Spectroscopic charge pumping from the fall-time derivative

Conventions. The transistor is n-channel with a p-type body. Source and drain are grounded, and a trapezoidal gate pulse of frequency f swings between V_L, where the surface is in accumulation, and V_H, where it is in inversion. The charge pumping current Icp is counted positive when it flows into the body through the body contact. E is an electron energy, Ec and Ev are the band edges at the interface, k is Boltzmann's constant, T the temperature, q the elementary charge and A the gate area. Dit(E) is the number of interface traps per unit area and unit energy. Logarithms are natural.

Premises used throughout:
(a) Every trap is full at the end of the V_H plateau and empty at the end of the V_L plateau.
(b) Between threshold V_T and flat band V_FB, carrier capture is switched off. On the falling edge, traps emit electrons in this interval. On the rising edge, they emit holes. The other two emission processes are set to zero.
(c) All free channel electrons return to source and drain before holes reach the surface.

PROBLEM 1. The time available for emission

The gate voltage falls linearly from V_H to V_L in the fall time tf. Find the time te during which traps emit electrons without recapture. How does te respond if trapped oxide charge shifts V_T and V_FB by the same amount?

Solution. With t counted from the start of the edge,

V(t) = V_H − (V_H − V_L) t/tf.

The voltage reaches V_T at t = tf (V_H − V_T)/(V_H − V_L) and V_FB at t = tf (V_H − V_FB)/(V_H − V_L). The difference is

te = tf (V_T − V_FB)/(V_H − V_L).

An equal shift of V_T and V_FB cancels in the numerator, so te stays the same as long as the pulse still encloses both voltages. A change of the separation V_T − V_FB changes te in proportion.

Example: an amplitude V_H − V_L = 3 V, a separation of 1.15 V and tf = 100 ns give te = 38.3 ns.

PROBLEM 2. The emission level Ee

An empty trap captures electrons at the rate vth σn n, where vth is the thermal velocity, σn the capture cross-section and n the electron density at the surface. Find the emission rate of a full trap, the occupancy after te, and the energy at which the emission rate times te equals one. Take a non-degenerate conduction band and a trap degeneracy factor of one.

Solution. In equilibrium, capture and emission balance for each trap energy:

vth σn n (1 − F) = en F, with F = 1/(1 + exp[(E − EF)/kT]) and n = Nc exp[−(Ec − EF)/kT].

Here EF is the Fermi level and Nc the effective density of states. Because (1 − F)/F = exp[(E − EF)/kT], the Fermi level drops out:

en(E) = ν exp[−(Ec − E)/kT], with ν = vth σn Nc.

The same en is used on the falling edge, where capture is off. The occupancy then obeys du/dt = −en u with u = 1 at the start, so after te

u(E) = exp(−en te).

Setting en te = 1 gives

Ee = Ec − kT ln(vth σn Nc te).

Traps well above Ee have lost their electron, and traps well below Ee have kept it.

To put numbers in, one effective mass m* is used in both factors: vth = √(3kT/m*) and Nc = 2 (m*kT/2πħ²)^(3/2). Their product gives

ν = 2√3 σn m* (kT)² / [(2π)^(3/2) ħ³].

The model assumes m* = 1.1 electron masses and σn = 10⁻¹⁵ cm², both independent of temperature. At 300 K this gives ν = 3.22 × 10¹¹ s⁻¹. With te from Problem 1, Ee lies 0.244 eV below Ec.

PROBLEM 3. The charge pumped in one cycle

Follow one trap through a full period and find the net number of electrons it takes from the channel and of holes it takes from the body. Then write Icp.

Solution. Let u(E) be the probability that the electron is still in the trap at the end of the falling window. Let w(E) be the probability that the trap is still empty at the end of the rising window, which lasts th = tr (V_T − V_FB)/(V_H − V_L) for a rise time tr.

Falling edge: with probability 1 − u the electron returns to the conduction band. With probability u it stays, and the trap then captures a hole in accumulation.

Rising edge: with probability 1 − w the empty trap emits a hole to the valence band. With probability w it stays empty, and it then captures an electron in inversion.

Net electrons taken from the channel: w − (1 − u) = u + w − 1.
Net holes taken from the body: u − (1 − w) = u + w − 1.

The two counts agree, as charge conservation over a period requires. The holes are supplied through the body contact, hence

Icp = q A f ∫ Dit(E) [u(E) + w(E) − 1] dE,

with the integral taken from Ev to Ec.

By the argument of Problem 2 applied to holes, w = exp(−ep th), where ep = νp exp[−(E − Ev)/kT] and νp is the hole counterpart of ν. The condition ep th = 1 defines

Eh = Ev + kT ln(νp th).

Now replace both occupancies by sharp steps: u = 1 below Ee and 0 above it, w = 1 above Eh and 0 below it. If Eh lies below Ee, the bracket equals 1 between the two levels and 0 elsewhere:

Icp = q A f ∫ Dit(E) dE, from Eh to Ee.

PROBLEM 4. The fall-time derivative

Keep tr, f, V_H, V_L and T fixed. Differentiate the sharp-step current with respect to ln tf. What would be obtained if tr were varied in proportion to tf?

Solution. The fall time enters through the upper limit Ee alone. Premise (a) makes the pumped charge independent of the plateau lengths, which change when tf changes at fixed f. Since te is proportional to tf,

dEe/d(ln tf) = dEe/d(ln te) = −kT.

Differentiating the integral with respect to its upper limit gives

dIcp/d(ln tf) = −q A f kT Dit(Ee), with Ee = Ec − kT ln(vth σn Nc te).

The minus sign says that a slower edge lets more electrons escape to the conduction band, so fewer recombine. Solved for the trap density,

Dit(Ee) = −[1/(q A f kT)] dIcp/d(ln tf).

The cross-section does not appear in this prefactor. It fixes the energy to which the density belongs. An error of a factor r in σn moves Ee by kT ln r and leaves the value of Dit unchanged.

For the rise time, dEh/d(ln tr) = +kT, and Eh is the lower limit. Therefore dIcp/d(ln tr) = −q A f kT Dit(Eh). If both edges are stretched together, the derivative is the sum −q A f kT [Dit(Ee) + Dit(Eh)], which mixes two energies. Holding tr fixed isolates the one at Ee.

Finite steps. For two fall times t1 < t2, subtracting the two integrals leaves the traps between the two emission levels:

Icp(t1) − Icp(t2) = q A f ∫ Dit(E) dE, from Ee(t2) to Ee(t1).

The interval has the width kT ln(t2/t1). Hence

D = [Icp(t1) − Icp(t2)] / [q A f kT ln(t2/t1)]

is the mean of Dit over that interval in the sharp-step model. A leakage current that does not depend on tf cancels in the numerator.

PROBLEM 5. What the smooth occupancy changes

The occupancy u = exp(−en te) is a smooth function of energy. Repeat the derivative with it and find the energy window over which Dit is averaged.

Solution. Write x = en te = exp[(E − Ee)/kT]. Then u = exp(−x) and ∂u/∂(ln te) = −x exp(−x). The term w does not depend on tf. With dE = kT dx/x,

dIcp/d(ln tf) = −q A f kT ∫ Dit(Ee + kT ln x) exp(−x) dx.

The band edges correspond to xv = ν te exp[−(Ec − Ev)/kT] and xc = ν te. The weight exp(−x) integrates to exp(−xv) − exp(−xc) between them. When xv is much smaller than one and xc much larger than one, the limits can be taken as 0 and ∞, and the weight integrates to 1. For constant Dit the result of Problem 4 is then recovered.

For a Dit that varies with energy, two moments of the weight are needed:

∫ ln x exp(−x) dx = −γ, with Euler's constant γ = 0.5772,
∫ (ln x + γ)² exp(−x) dx = π²/6.

The window is therefore centred at Ee − γkT and has the standard deviation πkT/√6. At 300 K these are a shift of 14.9 meV and a standard deviation of 33.2 meV. If Dit is linear in E across the window, the derivative gives exactly

dIcp/d(ln tf) = −q A f kT Dit(Ee − γkT).

The sharp-step formula thus returns the right density and labels it with an energy that is γkT too high.

E − Ee is varied in the plot, which shows the weight x exp(−x)/kT given to Dit per unit energy at a fixed temperature of 300 K. The weight peaks at Ee, but its longer tail towards lower energies places the centre of the window γkT below the peak.

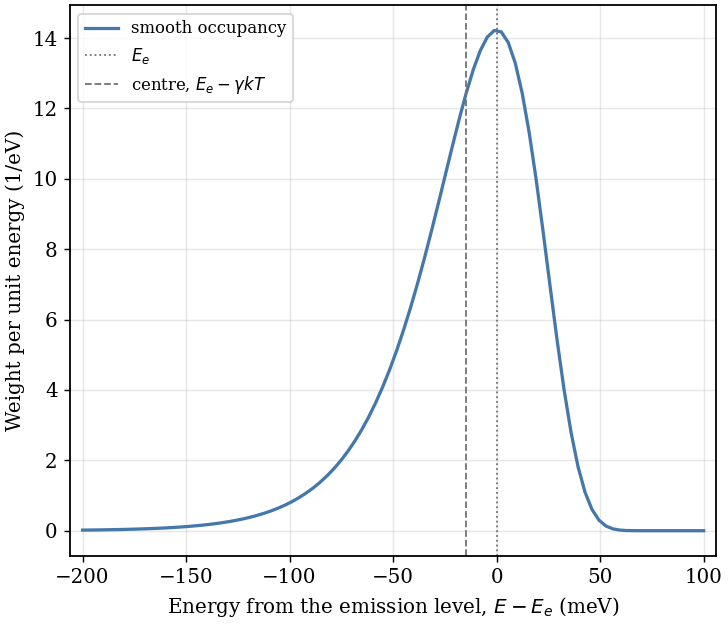

For the finite step of Problem 4, the difference of currents is the integral of this derivative over ln tf. The window is then averaged over the interval of width kT ln(t2/t1). Its centre lies γkT below the middle of that interval. The variances of the two distributions add, so its standard deviation is

s = kT √(π²/6 + [ln(t2/t1)]²/12).

PROBLEM 6. Scanning with fall time and temperature

Let Δ = Ec − Ee be the depth of the emission level. Find how Δ changes with tf and with T. Can the fall time alone carry Ee to midgap at 300 K and f = 10⁵ s⁻¹?

Solution. At fixed T, Δ grows by kT ln 10 per decade of tf, which is 59.5 meV at 300 K.

At fixed te, ν is proportional to T² by Problem 2. Differentiating Δ = kT ln(ν te) gives

dΔ/dT = k ln(ν te) + 2k = Δ/T + 2k.

For the level found in Problem 2 the slope is 0.984 meV/K. Heating moves the window towards midgap, and cooling moves it towards Ec.

The silicon gap at 300 K is 1.12 eV (compiled value, Wing 2021). Midgap is reached when ν te = exp[(Ec − Ev)/2kT], which requires

te = 7.93 ms.

The whole period is 0.0100 ms, and te is shorter than the period. The fall time alone therefore cannot bring Ee to midgap at this frequency and temperature. Fall time and temperature together scan a part of the upper half of the gap, and the available ranges of tf and T set its two ends.

PROBLEM 7. An irradiated silicon-on-insulator transistor with a body contact

A model transistor has the gate area A = 10⁻⁶ cm² and is pulsed with f = 10⁵ s⁻¹, a fixed rise time and an amplitude of 3 V. Icp is read at the body contact for tf = 100 ns and tf = 1000 ns, before and after irradiation. The readings below are made up for the exercise.

Separation V_T − V_FB, before / after:
250 K: 1.15 V / 1.20 V
300 K: 1.10 V / 1.15 V
350 K: 1.05 V / 1.10 V

Icp before irradiation, short / long fall time:
250 K: 260 pA / 236 pA
300 K: 215 pA / 196 pA
350 K: 180 pA / 158 pA

Icp after irradiation, short / long fall time:
250 K: 2350 pA / 2096 pA
300 K: 1900 pA / 1662 pA
350 K: 1530 pA / 1296 pA

Find the trap density generated at the front interface and the energies to which it belongs.

Further premises. The film is partially depleted, and the back-gate bias is fixed so that traps at the buried interface keep their occupancy. The pulse encloses V_T and V_FB in every reading. The assumed σn and m* of Problem 2 hold before and after irradiation. The gap is kept at its 300 K value at all three temperatures.

Solution.

Step 1: energies. Problem 1 gives te from the separation after irradiation, and Problem 2 gives the depth of Ee for each fall time. The last figure in each line is the depth of the window centre, which by Problem 5 is the middle of the interval plus γkT.

250 K: 0.196 to 0.246 eV below Ec, centre 0.233 eV
300 K: 0.244 to 0.303 eV below Ec, centre 0.288 eV
350 K: 0.292 to 0.362 eV below Ec, centre 0.344 eV

Neighbouring intervals overlap, so the three temperatures cover the range from 0.196 to 0.362 eV without a gap. All of it lies above midgap, which is 0.560 eV below Ec.

Step 2: limits of integration. Problem 5 requires a small xv and a large xc. Over all readings after irradiation, the largest xv is 1.2 × 10⁻¹¹ and the smallest xc is 9000. Taking the limits as 0 and ∞ is therefore justified here.

Step 3: densities. Insert the current differences into

D = [Icp(t1) − Icp(t2)] / [q A f kT ln(t2/t1)].

In units of eV⁻¹ cm⁻², before / after / generated:

250 K: 3.0 × 10¹⁰ / 3.20 × 10¹¹ / 2.9 × 10¹¹
300 K: 2.0 × 10¹⁰ / 2.50 × 10¹¹ / 2.3 × 10¹¹
350 K: 2.0 × 10¹⁰ / 2.10 × 10¹¹ / 1.9 × 10¹¹

In this model device the generated density decreases from the shallowest window to the deepest.

Step 4: is the subtraction made at equal energy? Irradiation has widened the separation V_T − V_FB. At equal tf, this lengthens te and moves Ee deeper by kT ln[(V_T − V_FB)after/(V_T − V_FB)before]. The largest of the three shifts, at 350 K, is 1.40 meV. The standard deviation of the window at that temperature is s = 43.6 meV. The shift is less than a tenth of s, and the two densities are subtracted as if they belonged to the same energy. To remove the shift altogether, multiply the fall times used after irradiation by (V_T − V_FB)before/(V_T − V_FB)after, which restores the earlier te.

Step 5: what the assumed cross-section affects. If σn were ten times larger at all temperatures, every depth at 300 K would increase by 59.5 meV. The densities in Step 3 would keep their values, because σn does not enter them.

Step 6: check at 300 K. Put the constant density 2.50 × 10¹¹ eV⁻¹ cm⁻² into the integral of Problem 3 with the smooth occupancies exp(−en te) for the two fall times. The term w cancels in the difference, and integration over the gap returns 238 pA. The readings differ by 238 pA, in agreement with the derivative formula and its sign.